# Appendix: Excess base current from interface traps at a stressed emitter-base edge

**Conventions.** The transistor is npn. Where its emitter-base junction meets the covering oxide, stress has added interface traps with areal density $N_t$. The coordinate $x$ runs along the interface, perpendicular to the emitter edge, from base to emitter. The symbols $n$ and $p$ are the volume densities of electrons and holes at the interface, $n_i$ is the intrinsic density, $q>0$ is the elementary charge, and $v=qV_{BE}/kT$. "Excess" means the base current after stress minus that before stress, at the same $V_{BE}>0$ and temperature.

**Premises.**

- Carriers obey Boltzmann statistics, and the state is steady.
- The quasi-Fermi levels are flat across the junction and separated by $qV_{BE}$.
- The junction field has magnitude $E$, which depends neither on $x$ nor on bias.
- The added traps leave the potential unchanged.
- Each element of the emitter perimeter $P$ acts as a straight edge with the same trap density.

## Problem 1. Recombination rate of the added traps

Each trap has one level at midgap and the same capture coefficient $c$ (volume per time) for electrons and holes. Find the net recombination rate $U$ per interface area.

**Solution.** Let $f$ be the probability that a trap holds an electron. Midgap here means that the level, with its degeneracy factor absorbed, coincides with the intrinsic level. In equilibrium at $n=p=n_i$ the occupancy is then $f=1/2$. Detailed balance equates capture and emission for each carrier separately, so both emission rates equal $c\,n_i$.

Per trap, the net electron capture rate is $c\,n(1-f)-c\,n_i f$, and the net hole capture rate is $c\,p f-c\,n_i(1-f)$. In steady state they are equal:

$$
n(1-f)-n_i f=pf-n_i(1-f)
\quad\Rightarrow\quad
f=\frac{n+n_i}{n+p+2n_i}.
$$

Insert $f$ into the electron rate and multiply by $N_t$. The numerator becomes $n(p+n_i)-n_i(n+n_i)=np-n_i^2$, so that

$$
U=s\,\frac{np-n_i^2}{n+p+2n_i},\qquad s=cN_t .
$$

This fixes the meaning of the surface recombination velocity $s$: it belongs to the added traps and is the same for both carriers.

## Problem 2. Rate along the junction edge

Express $U$ as a function of position in the field region, and find its maximum.

**Solution.** Put $x=0$ where $n=p$. The potential rises toward the n-type emitter as $Ex$. With flat quasi-Fermi levels, $np=n_i^2e^{v}$ everywhere in the region. Hence

$$
n=n_i e^{v/2+u},\qquad p=n_i e^{v/2-u},\qquad u=\frac{qEx}{kT}.
$$

The sum of the densities is $n+p=2n_ie^{v/2}\cosh u$. Problem 1 then gives

$$
U(u)=s n_i\,\frac{e^{v}-1}{2\left(e^{v/2}\cosh u+1\right)}
=s n_i\,\frac{\sinh(v/2)}{\cosh u+e^{-v/2}} .
$$

Since $\cosh u$ is smallest at $u=0$, the rate peaks where the two densities are equal. There

$$
U(0)=\frac{s n_i}{2}\left(e^{v/2}-1\right).
$$

The factor $e^{v/2}$ arises because equal densities with product $n_i^2e^v$ are each $n_ie^{v/2}$.

## Problem 3. Excess current at any forward bias

Let the field region, with its traps, extend far enough that the integral over $u$ may run from $-\infty$ to $\infty$. Find $\Delta I_B$ for any $v>0$.

**Solution.** Each recombination event consumes one hole, which the base contact replaces. The excess base current is therefore

$$
\Delta I_B=qP\int U\,dx=qP\,\frac{kT}{qE}\int_{-\infty}^{\infty}U(u)\,du .
$$

Write $e^{-v/2}=\cos\theta$ with $0<\theta<\pi/2$. The required integral follows from $t=\tanh(u/2)$, for which $\cosh u=(1+t^2)/(1-t^2)$ and $du=2\,dt/(1-t^2)$:

$$
\int_{-\infty}^{\infty}\frac{du}{\cosh u+\cos\theta}
=\int_{-1}^{1}\frac{dt}{\cos^2(\theta/2)+t^2\sin^2(\theta/2)}
=\frac{2\theta}{\sin\theta}.
$$

Here $\sin\theta=\sqrt{1-e^{-v}}$ and $\sinh(v/2)=\tfrac12e^{v/2}\sin^2\theta$. The product of $\sinh(v/2)$ and the integral is $e^{v/2}\,\theta\sin\theta$. Thus

$$
\Delta I_B=qPsn_i\,\frac{kT}{qE}\,G(v),\qquad
G(v)=\sqrt{e^{v}-1}\;\arccos\!\left(e^{-v/2}\right).
$$

## Problem 4. Strong forward bias and the ideality factor

Find the limit of $\Delta I_B$ for $e^{v/2}\gg1$, and its ideality factor $m$, defined by $1/m=d\ln\Delta I_B/dv$ at fixed temperature.

**Solution.** Set $w=e^{-v/2}$. Then $G=w^{-1}\sqrt{1-w^2}\,\arccos w$. For small $w$, $\arccos w=\pi/2-w+O(w^3)$, so

$$
G=\frac{\pi}{2}e^{v/2}-1+O(e^{-v/2}).
$$

The leading term gives

$$
\boxed{\;\Delta I_B\simeq qPsn_i\,\frac{\pi kT}{2qE}\,
\exp\!\left(\frac{qV_{BE}}{2kT}\right)\;}
$$

Dividing the leading term of $\int U\,dx$ by that of $U(0)$ gives the effective width of the recombining strip, $\pi kT/(qE)$. A stronger field narrows this strip and lowers the current in inverse proportion.

For the ideality factor, differentiate $\ln G$:

$$
\frac1m=\frac12\left[\frac{1}{1-e^{-v}}+
\frac{e^{-v/2}}{\sqrt{1-e^{-v}}\,\arccos(e^{-v/2})}\right].
$$

The first term in the bracket exceeds 1 and the second is positive, so $m<2$ at every finite forward bias. As $v\to\infty$ the bracket tends to 1, and $m\to2$. This value uses the premise that $E$ is independent of bias: a field $E(V_{BE})$ would add $-d\ln E/dv$ to $1/m$.

## Problem 5. A field region of finite length

The field region ends in the emitter where $n=N_E$ and in the base where $p=N_B$. The added traps lie between these ends. Bound the relative error of the boxed formula.

**Solution.** By the profiles of Problem 2, the ends lie at $u=b$ and $u=-a$, with

$$
e^{-b}=\frac{n_ie^{v/2}}{N_E},\qquad e^{-a}=\frac{n_ie^{v/2}}{N_B}.
$$

The length of the region is therefore

$$
\ell=\frac{kT}{qE}\,(a+b)=\frac{kT}{qE}\left[\ln\frac{N_EN_B}{n_i^2}-v\right].
$$

The boxed formula makes two replacements, and each raises the current.

*Simplified integrand.* It replaces $(1-w^2)/(\cosh u+w)$ by $1/\cosh u$. The difference is

$$
\frac{1}{\cosh u}-\frac{1-w^2}{\cosh u+w}
=\frac{w\,(1+w\cosh u)}{\cosh u\,(\cosh u+w)}\le\frac{w}{\cosh u}.
$$

The inequality holds because $(1-w)(\cosh u-1)\ge0$ implies $1+w\cosh u\le\cosh u+w$. The relative error from this step is at most $w=e^{-v/2}$.

*Extended limits.* The formula adds the tails beyond $-a$ and $b$. Since $1/\cosh u<2e^{-|u|}$ for $u\neq0$, and $\int_{-\infty}^{\infty}du/\cosh u=\pi$, the tails contribute less than the fraction $(2/\pi)(e^{-a}+e^{-b})$ when $a,b>0$.

Together, with $\Delta I_B^{\rm fin}$ the current of the finite region and $\Delta I_B$ the boxed value,

$$
0<1-\frac{\Delta I_B^{\rm fin}}{\Delta I_B}<\delta,\qquad
\delta=e^{-v/2}+\frac{2}{\pi}\,n_ie^{v/2}\left(\frac1{N_E}+\frac1{N_B}\right).
$$

The formula thus holds in a window of bias: $e^{v/2}$ must be large compared with 1, while $n_ie^{v/2}$ must be small compared with both $N_E$ and $N_B$.

## Problem 6. Gain of a stripe emitter after stress

A polysilicon-emitter transistor has a rectangular stripe of width $W$ and length $L$. Before stress its base current is $I_{B0}=WL\,J_{B0}e^{v}$, where $J_{B0}$ represents the polysilicon emitter and does not depend on $W$ or $L$. The gain before stress is $\beta_0$, and stress leaves the collector current at given $V_{BE}$ unchanged. Find the bias at which the excess equals $I_{B0}$, the gain after stress, and the ideality factor of the total base current.

**Solution.** With $P=2(W+L)$, the boxed result reads $\Delta I_B=PKe^{v/2}$, where

$$
K=qsn_i\,\frac{\pi kT}{2qE}
$$

is a current per edge length. The ratio of excess to original base current is

$$
r=\frac{\Delta I_B}{I_{B0}}
=\frac{2K}{J_{B0}}\left(\frac1W+\frac1L\right)e^{-v/2}.
$$

Setting $r=1$ gives the crossover bias

$$
V_x=\frac{2kT}{q}\ln\!\left[\frac{2K}{J_{B0}}\left(\frac1W+\frac1L\right)\right],
\qquad r=\exp\!\left[\frac{q(V_x-V_{BE})}{2kT}\right].
$$

The collector current is unchanged and the base current has grown by the factor $1+r$, so

$$
\beta=\frac{\beta_0}{1+r}.
$$

The gain therefore falls most at low bias, and at $V_{BE}=V_x$ it is half its original value.

The total base current is proportional to $e^{v}(1+r)$, and $dr/dv=-r/2$. Its ideality factor $m_{\rm tot}$ obeys

$$
\frac{1}{m_{\rm tot}}=1-\frac{r}{2(1+r)}=\frac{1+r/2}{1+r}.
$$

It moves from 1 for $r\ll1$ to 2 for $r\gg1$, and equals $4/3$ at the crossover. The factor 2 thus belongs to the excess current, which is isolated by subtracting the current before stress.

Halving the stripe width at fixed $L$ raises the crossover by

$$
\Delta V_x=\frac{2kT}{q}\ln\frac{2L+W}{L+W}.
$$

For $L\gg W$ this tends to $(2kT/q)\ln2$. Narrowing the stripe raises the share of edge current because the perimeter shrinks less than the area.

## Problem 7. A narrow polysilicon-emitter stripe

Apply the results to a model stripe with $W=$ 200 nm and $L=$ 5000 nm at 300 K. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Intrinsic density $n_i$ | 10¹⁰ cm$^{-3}$ |
| Capture coefficient $c$ | 10⁻⁸ cm$^3$/s |
| Added trap density $N_t$ | 10¹¹ cm$^{-2}$ |
| Junction field $E$ | 2 × 10⁵ V/cm |
| Electron density at the emitter end $N_E$ | 10¹⁹ cm$^{-3}$ |
| Hole density at the base end $N_B$ | 10¹⁸ cm$^{-3}$ |
| Base saturation current density $J_{B0}$ | 10⁻¹³ A/cm$^2$ |
| Gain before stress $\beta_0$ | 100 |

Find the excess current and the gain at three biases, the crossover bias, and the trap density that halves the gain at $V_{BE}=$ 0.6 V.

**Solution.** The perimeter is $P=$ 10400 nm, and the surface recombination velocity is $s=cN_t=$ 1000 cm/s. The effective width of the recombining strip is $\pi kT/(qE)=$ 4.06 nm. At $V_{BE}=$ 0.6 V the field region is $\ell=$ 20.6 nm long, so the strip lies within it. The current per edge length is $K=$ 3.25 × 10⁻¹³ A/cm.

The boxed formula and Problem 6 then give:

| $V_{BE}$ (V) | $\Delta I_B$ (A) | $I_{B0}$ (A) | $r$ | $\beta$ | bound $\delta$ |
|---|---|---|---|---|---|
| 0.5 | 5.36 × 10⁻¹² | 2.51 × 10⁻¹³ | 21.4 | 4.47 | 1.7 × 10⁻⁴ |
| 0.6 | 3.71 × 10⁻¹¹ | 1.20 × 10⁻¹¹ | 3.09 | 24.5 | 7.8 × 10⁻⁴ |
| 0.7 | 2.56 × 10⁻¹⁰ | 5.75 × 10⁻¹⁰ | 0.446 | 69.1 | 0.0053 |

The last column is the bound of Problem 5 on the relative error of $\Delta I_B$. It stays below one percent at all three biases.

The crossover lies at $V_x=$ 0.658 V, between the second and third rows. Below it the stressed edge supplies most of the base current; above it the emitter area does. A stripe of half the width, with the other parameters unchanged, has its crossover 0.0348 V higher.

At which biases does the stressed edge, rather than the emitter area, set the base current? The plot shows $\Delta I_B$ from the boxed formula, $I_{B0}$ and their sum against $V_{BE}$ for the stripe of 200 nm by 5000 nm at 300 K, with $N_t=$ 10¹¹ cm$^{-2}$ and the other parameters as in the table of assumed values. On the logarithmic current scale the excess rises with half the slope of $I_{B0}$, so the total follows the excess well below $V_x$ and bends over to the steeper line of $I_{B0}$ above it.

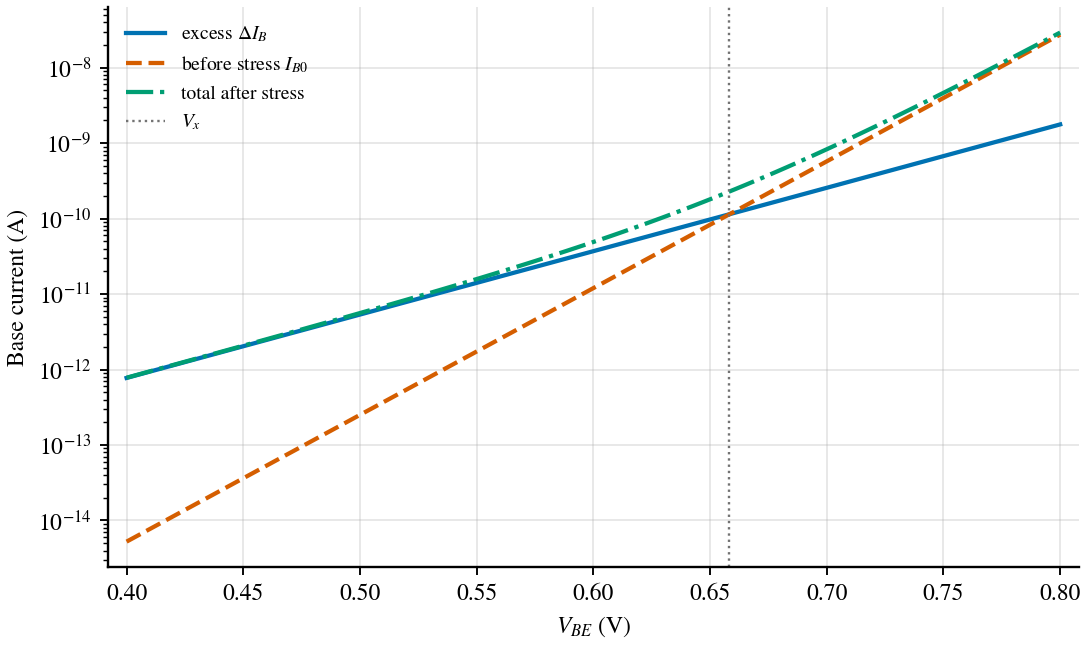

Since $r$ is proportional to $N_t$, the condition $r=1$ at a given bias fixes the trap density that halves the gain:

$$
N_{1/2}=\frac{2E\,WL\,J_{B0}}{\pi kT\,c\,n_i\,P}\;e^{v/2}.
$$

At $V_{BE}=$ 0.6 V this is 3.24 × 10¹⁰ cm$^{-2}$. The factor $e^{v/2}$ shows that a gain criterion set at lower bias is reached at a lower trap density. A lifetime drawn from such a criterion must therefore state the bias at which the gain is read.